Resolving trap time constants in a noisy recovery transient

After off-state stress, the excess on-resistance of a model GaN power switch recovers as

y(t) = ∫₀^∞ f(s) e^(−st) ds,

where f is the amplitude density, proportional to the initial occupancy, of traps with emission rate s = 1/τ. Assume that the record covers all t > 0 and carries additive white noise n with ⟨n(t)n(t′)⟩ = Nδ(t − t′).

With an arbitrary time unit t₀, put x = ln(t/t₀), u = ln(τ/t₀) and φ(u) = √s·f(s). The transient becomes a convolution over the real line:

√t·y = ∫ K(x − u) φ(u) du, K(z) = exp(z/2 − e^z).

The weighted noise √t·n is white in x with the same density N, because tδ(t − t′) = δ(x − x′). Substituting v = e^z gives ∫ K(z) e^(−iwz) dz = Γ(1/2 − iw). By Euler's reflection formula its modulus, the singular value, is

σ(w) = √[π/cosh(πw)].

Assume that φ has a flat power spectral density S, use no further knowledge such as positivity or the number of traps, and define the signal-to-noise ratio as R = √(S/N). A component survives if its signal power reaches the noise power, Rσ ≥ 1. For πR² > 1 the surviving band ends at

w_max = (1/π) arcosh(πR²) ≈ (2/π) ln[√(2π)·R],

where the last form requires πR² ≫ 1.

Two equal lines in φ, a distance Δ apart in u, have a transform proportional to cos(wΔ/2). Count them as resolved if its first zero, w = π/Δ, lies within the band. The smallest resolved ratio of time constants is then

r = exp(π/w_max).

Question. A single shot has R = 30, so w_max = 2.75 and r = 3.13. How does r respond to each separate change?

(a) 100 identical shots with independent noise are averaged.
(b) The sense current is doubled at fixed voltage noise and unchanged y.
(c) A weaker stress leaves one third of the occupancy in every trap.
(d) The switch is warmed from 300 K to 330 K at fixed N and initial occupancy. All rates follow exp(−E/k_BT), with an assumed common E = 0.5 eV.

Reasoning. Multiplying R by q shifts w_max by about (2/π) ln q, so r falls for q > 1 and rises for q < 1.

(a) Averaging divides N by 100: q = 10, and r falls.
(b) The resistance noise amplitude halves: q = 2, and r falls.
(c) S falls ninefold: q = 1/3, and r rises.
(d) Every rate grows by a factor a = 5.80, which preserves the ratios of time constants. But f(s) becomes f(s/a)/a, so φ(u) becomes φ(u + ln a)/√a. The translation leaves S unchanged, while the prefactor divides it by a. Hence q = 1/√a, and r rises.

Calculation. The last two columns use the arcosh form.

Change | R | Predicted shift of w_max | w_max | r
(a) | 300 | +1.47 | 4.22 | 2.11
(b) | 60 | +0.441 | 3.19 | 2.68
(c) | 10 | −0.699 | 2.05 | 4.63
(d) | 12.5 | −0.560 | 2.19 | 4.20

In this model, averaging lowers r by 33% and the doubled current by 15%; the weaker stress raises it by 48% and warming by 34%.

Inverting the result gives R² = cosh(π²/ln r)/π. Since R² grows in proportion to the number of shots, reaching r = 1.5 by averaging alone takes 6.6 × 10⁶ shots.

Compared with the single shot at R = 30, the weaker stress (c) and warming (d) move the switch up the steep part of the curve r(R), while the doubled current (b) and averaging (a) move it down toward the flatter part. The curve uses the arcosh form, with R on a logarithmic axis. Because w_max grows only logarithmically, each further decade of R gains less, and the horizontal line r = 1.5 is reached only at R = 7.7 × 10⁴.

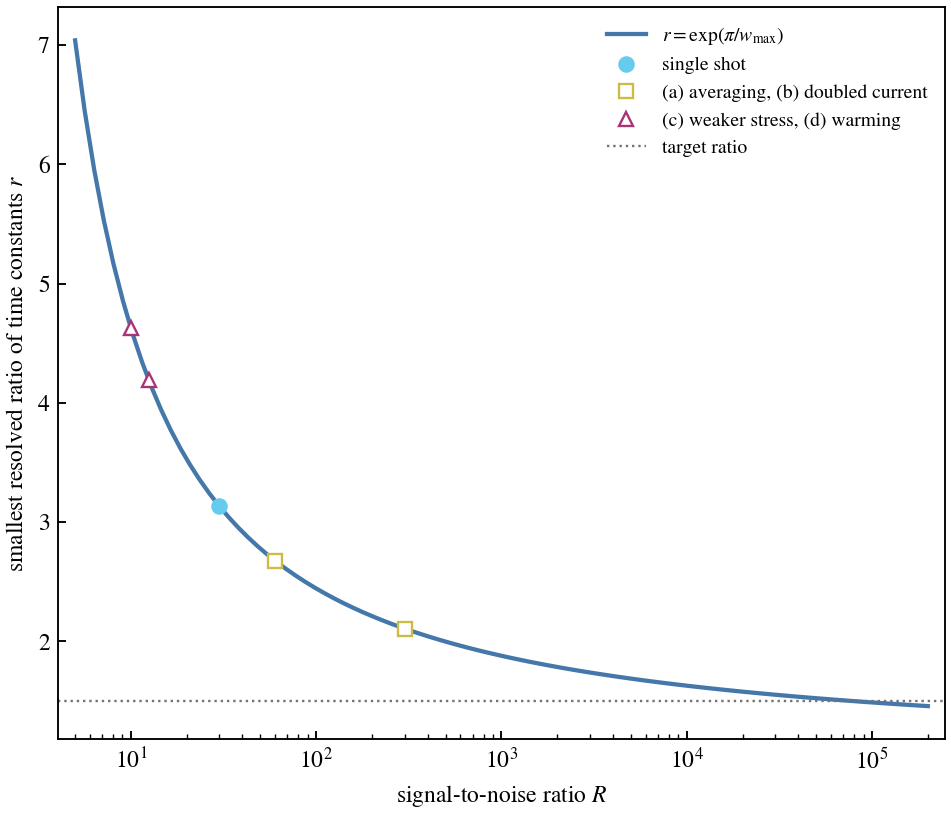

